# Null operators and the zero potential in the PAW method

A projector augmented-wave (PAW) calculation represents a smooth wave function $\tilde\psi$ twice inside an atomic sphere: directly, and through a one-centre expansion. Any operator confined to the sphere can be added to the first account and subtracted from the second. Two derivations of this freedom follow, and a model atom shows how it sets d scattering. Cover the text below each **Predict** line until you have an answer.

## Conventions

The sphere $\Omega$ has radius $R$. Inside it there are smooth partial waves $\tilde\phi_i$, true partial waves $\phi_i$ and projectors $\tilde p_i$, with

$$\langle\tilde p_i|\tilde\phi_j\rangle=\delta_{ij},\qquad \tilde p_i=0\ \text{outside }\Omega,\qquad \phi_i=\tilde\phi_i\ \text{outside }\Omega .$$

The one-centre expansions and the true wave function are

$$\tilde\psi^1=\sum_i\tilde\phi_i\langle\tilde p_i|\tilde\psi\rangle,\qquad \psi^1=\sum_i\phi_i\langle\tilde p_i|\tilde\psi\rangle,\qquad \psi=\tilde\psi+\psi^1-\tilde\psi^1 .$$

The set is called complete if $\tilde\psi^1=\tilde\psi$ inside $\Omega$ for every smooth function. Potentials are potential energies of an electron. The nuclear one is $v(r)=-Ze^2/(4\pi\varepsilon_0 r)$. Partial waves and projectors are radial functions times spherical harmonics, with $l\le l_{\max}$.

**The result.** For an operator $B$ confined to $\Omega$, define

$$N_B=B-\sum_{ij}|\tilde p_i\rangle\langle\tilde\phi_i|B|\tilde\phi_j\rangle\langle\tilde p_j| .$$

Then $N_B=0$ for a complete set. For a finite set, each term of $N_B$ contains the uncaptured remainder $\tilde\psi-\tilde\psi^1$ at least once. A spherical potential $\bar v$ added through $N_{\bar v}$ therefore acts in full on every channel $l>l_{\max}$.

## Route 1: operator algebra

Restrict all functions to $\Omega$ and define

$$P=\sum_i|\tilde\phi_i\rangle\langle\tilde p_i|,\qquad Q=1-P .$$

Duality gives $P^2=P$. The double sum in $N_B$ is $P^\dagger BP$, so $N_B=B-P^\dagger BP$.

**Predict:** insert $1=P+Q$ on both sides of $B$. Which terms survive?

The term $P^\dagger BP$ cancels, which leaves

$$N_B=Q^\dagger BP+P^\dagger BQ+Q^\dagger BQ .$$

Completeness means $Q=0$, hence $N_B=0$.

The two cross terms matter for a finite set. If one state is captured, $Q\tilde\psi=0$, then $\langle\tilde\psi|N_B|\tilde\psi\rangle=0$, but $N_B\tilde\psi=Q^\dagger B\tilde\psi$ can still differ from zero. Adding $N_B$ to a Hamiltonian therefore leaves the expectation value in that state unchanged, while the coupling of the state to uncaptured functions can change.

**The smooth potential.** For a complete set $\psi=\psi^1$ inside $\Omega$. The nuclear potential there becomes the operator

$$\sum_{ij}|\tilde p_i\rangle\langle\phi_i|v|\phi_j\rangle_\Omega\langle\tilde p_j| .$$

Add $N_{v_s}=0$, where $v_s$ is a smooth potential that joins $v$ at $R$:

$$v_s+\sum_{ij}|\tilde p_i\rangle\big(\langle\phi_i|v|\phi_j\rangle_\Omega-\langle\tilde\phi_i|v_s|\tilde\phi_j\rangle_\Omega\big)\langle\tilde p_j| .$$

The singular $v$ now stands in one-centre integrals, and the plane-wave part contains $v_s$. Adding $N_{\bar v}=0$ as well changes $v_s$ to $v_s+\bar v$ in both places.

**Predict:** what is left of this operator in a channel $l>l_{\max}$?

Every projector term vanishes there, because $P$ gives zero on such functions. What remains is $v_s+\bar v$. The PAW corrections to kinetic energy and overlap also consist of projector terms, so the radial function $u(r)=r\times$(radial part) obeys

$$-\frac{\hbar^2}{2m}u''+\left[\frac{\hbar^2l(l+1)}{2mr^2}+v_s+\bar v-E\right]u=0 .$$

**Control of the scattering.** Scattering by the sphere at energy $E$ is set by $D_l=R\,u'(R)/u(R)$, since this number joins $u$ to the outer solution. Write $\bar v=\lambda w(r)$ and let a dot denote $\partial/\partial\lambda$ at fixed $E$. Differentiating the radial equation and combining it with the original gives

$$(u\dot u'-u'\dot u)'=\frac{2m}{\hbar^2}\,w\,u^2 .$$

The bracket vanishes at $r=0$ for the regular solution. Integration to $R$ and division by $u(R)^2$ yield

$$\frac{dD_l}{d\lambda}=\frac{2mR}{\hbar^2}\,\frac{\int_0^R w\,u^2\,dr}{u(R)^2} .$$

For $w>0$ this is positive. On an interval of $\lambda$ in which $u(R)\ne0$, at most one amplitude gives a required $D_l$.

## Route 2: densities and variation

This route starts from an energy and obtains the operator at the end. With occupations $f_n$, define

$$\tilde\gamma(\mathbf r,\mathbf r')=\sum_nf_n\tilde\psi_n(\mathbf r)\tilde\psi_n^*(\mathbf r'),\qquad \tilde\gamma^1(\mathbf r,\mathbf r')=\sum_nf_n\tilde\psi^1_n(\mathbf r)\tilde\psi_n^{1*}(\mathbf r') .$$

Their diagonals are the densities $\tilde n$ and $\tilde n^1$. The density built from $\psi^1_n$ is $n^1$.

For a complete set, the true density is $\tilde n$ outside $\Omega$ and $n^1$ inside. The electron–nucleus energy is

$$E_Z=\int_{\text{out}}v\,\tilde n\,d^3r+\int_\Omega v\,n^1\,d^3r .$$

**Predict:** which integral over $\Omega$ can be added without changing $E_Z$?

Completeness makes $\tilde\gamma=\tilde\gamma^1$ whenever both points lie in $\Omega$. For any kernel $B(\mathbf r,\mathbf r')$ confined to $\Omega$,

$$E_B=\int_\Omega\!\int_\Omega B(\mathbf r,\mathbf r')\big[\tilde\gamma(\mathbf r',\mathbf r)-\tilde\gamma^1(\mathbf r',\mathbf r)\big]d^3r\,d^3r'=0 .$$

A local kernel $v_s(\mathbf r)\,\delta(\mathbf r-\mathbf r')$ turns the energy into

$$E_Z=\int_{\text{out}}v\,\tilde n\,d^3r+\int_\Omega v_s\,\tilde n\,d^3r+\int_\Omega(v\,n^1-v_s\,\tilde n^1)\,d^3r .$$

The smooth density now meets the smooth potential. A further local kernel $\bar v$ contributes

$$E_{\bar v}=\int_\Omega\bar v\,(\tilde n-\tilde n^1)\,d^3r=0 .$$

**From energy to operator.** Vary $\tilde\psi_n^*$. It enters $\tilde\gamma$ directly and $\tilde\gamma^1$ through $\langle\tilde\psi_n|\tilde p_i\rangle$, so

$$\frac{\delta E_B}{\delta\tilde\psi_n^*}=f_n\Big[B\tilde\psi_n-\sum_{ij}\tilde p_i\langle\tilde\phi_i|B|\tilde\phi_j\rangle\langle\tilde p_j|\tilde\psi_n\rangle\Big]=f_nN_B\tilde\psi_n .$$

For a complete set $E_B$ is zero for every choice of smooth functions. Its derivative is then zero too, and with $f_n\ne0$ this gives $N_B=0$.

**A finite set.** Keep $E_{\bar v}$ as a definition when completeness is dropped. Expand one state in spherical harmonics, with radial functions $\chi_{lm}$ for $\tilde\psi$ and $\chi^1_{lm}$ for $\tilde\psi^1$, each including the factor $r$. Orthogonality over angles gives, for spherical $\bar v$ and unit occupation,

$$E_{\bar v}=\sum_{lm}\int_0^R\bar v\,\big(|\chi_{lm}|^2-|\chi^1_{lm}|^2\big)\,dr .$$

With the remainder $\eta_{lm}=\chi_{lm}-\chi^1_{lm}$, the bracket equals $2\,\mathrm{Re}(\chi^{1*}_{lm}\eta_{lm})+|\eta_{lm}|^2$.

**Predict:** what is $\chi^1_{lm}$ for $l>l_{\max}$?

It is zero, so the channel contributes $\int_0^R\bar v|\chi_{lm}|^2dr$. The same argument applied to $v_s$ gives $\int_0^Rv_s|\chi_{lm}|^2dr$. Variation of $\chi_{lm}^*$ then puts $v_s+\bar v$ into the radial equation.

**Matching to a reference.** Let $u_r$ solve the radial equation with the true potential $v$, and $u_f$ the one with $v_s+\bar v$, at the same $E$ and $l$. Multiply each equation by the other solution, subtract and integrate:

$$\int_0^R(v-v_s-\bar v)\,u_ru_f\,dr=\frac{\hbar^2}{2mR}\,u_r(R)\,u_f(R)\,\big(D_l^{r}-D_l^{f}\big) .$$

If neither function vanishes at $R$, the two scattering values agree exactly when the left side is zero. For a constant $\bar v=V_0$ inside $\Omega$, and a nonzero denominator, this requires

$$V_0=\frac{\int_0^R(v-v_s)\,u_ru_f\,dr}{\int_0^Ru_ru_f\,dr} .$$

If $u_ru_f$ keeps one sign inside $\Omega$, $V_0$ is a weighted mean of $v-v_s$, which the smoothing removed. Since $u_f$ depends on $V_0$, this is a condition to be solved self-consistently.

## Worked model: a d channel without projectors

Take a model atom of a four-valent semiconductor: one electron around an unscreened point charge of assumed $Z=4$, with an assumed sphere radius $R=0.65$ Å. Projectors exist for $l=0,1$, so $l_{\max}=1$. The smooth potential is flat, $v_s=v(R)$ for $r<R$. The match is made at $E=0$, the value of $v$ at infinite distance.

Let $a_0$ be the Bohr radius and $z=ZR/a_0$. At $E=0$ the regular solution in $v$ is

$$u_r=\sqrt r\,J_{2l+1}\!\left(\sqrt{8Zr/a_0}\right),$$

and with $\rho=\sqrt{8z}$ its scattering value is

$$D_l^{r}=\frac{\rho}{2}\,\frac{J_{2l}(\rho)}{J_{2l+1}(\rho)}-l .$$

In the flat potential $v_s+V_0$ the solution is $u_f=r\,j_l(\kappa r/R)$, with

$$D_l^{f}=\kappa\,\frac{j_{l-1}(\kappa)}{j_l(\kappa)}-l,\qquad \kappa^2=2z-\frac{2mR^2V_0}{\hbar^2} .$$

**Predict:** must $V_0$ be attractive or repulsive?

Inside the sphere $v<v_s$, so the smoothing removed attraction. Solving $D_2^{f}=D_2^{r}$ gives $\kappa=3.537$ and

$$V_0=−24.2\ \text{eV},$$

which is attractive. It must be, because $u_ru_f$ keeps one sign inside this sphere and $V_0$ is then a weighted mean of the negative $v-v_s$. The scattering values are:

| Channel | True $v$ | $v_s$ alone | $v_s+V_0$ |
|---|---|---|---|
| $l=2$ | 0.676 | 1.299 | 0.676 |
| $l=3$ | 2.546 | 2.777 | 2.384 |

**Predict:** does the amplitude chosen for $l=2$ also settle $l=3$?

It does not. The f value starts above the reference and ends below it. One amplitude meets one condition, here $D_2$ at $E=0$. Matching more channels or energies adds conditions on the shape of $\bar v(r)$.

The f curve reaches its reference value at a weaker attraction than the d curve does. Plotted are $D_2^{f}$ and $D_3^{f}$ against the constant $V_0$, at $E=0$ with $Z=4$ and $R=0.65$ Å held fixed; the horizontal lines mark the values $D_l^{r}$ of the true potential, and the vertical line marks the $V_0$ matched for $l=2$.

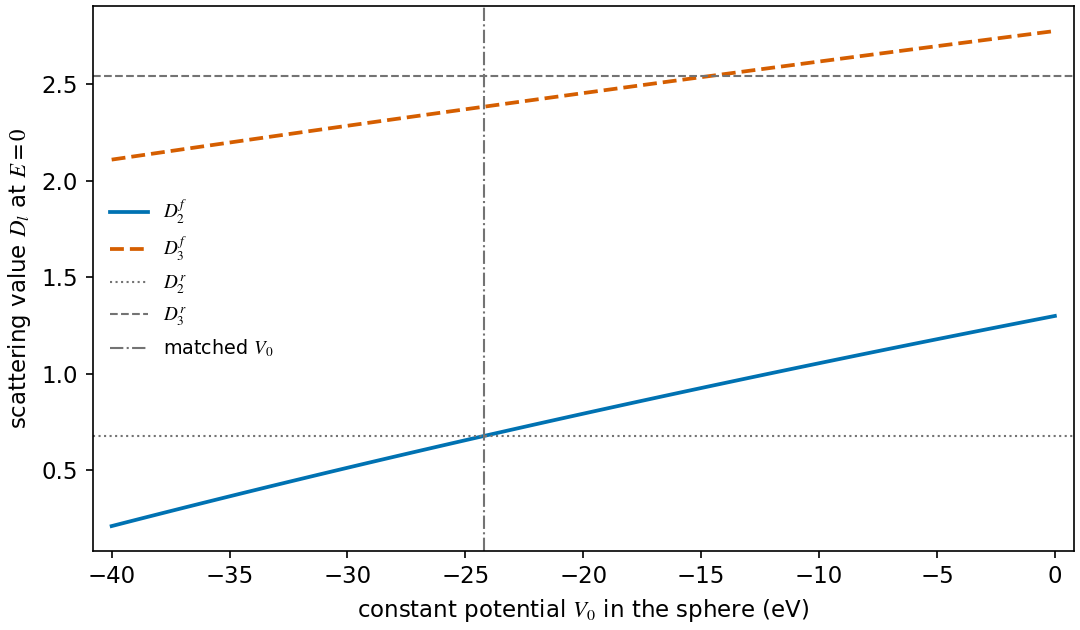

## What each route assumes

**Route 1** assumes dual projectors and an operator $B$ confined to $\Omega$ with finite matrix elements. Its decomposition of $N_B$ needs no completeness, no occupations and no locality of $B$. Completeness enters as $Q=0$.

**Route 2** assumes that the smooth functions can be varied freely and that $B$ has an integral kernel, with delta functions allowed. Completeness enters as equality of $\tilde\psi$ and $\tilde\psi^1$ at each point of $\Omega$. The general finite-set formula is derived here for a local, spherical $\bar v$.

**Both scattering arguments** assume spherical potentials, no projectors in the channel considered, a regular solution at the origin and $u(R)\ne0$. The numerical values further assume the one-electron point-charge model and the flat forms of $v_s$ and $\bar v$.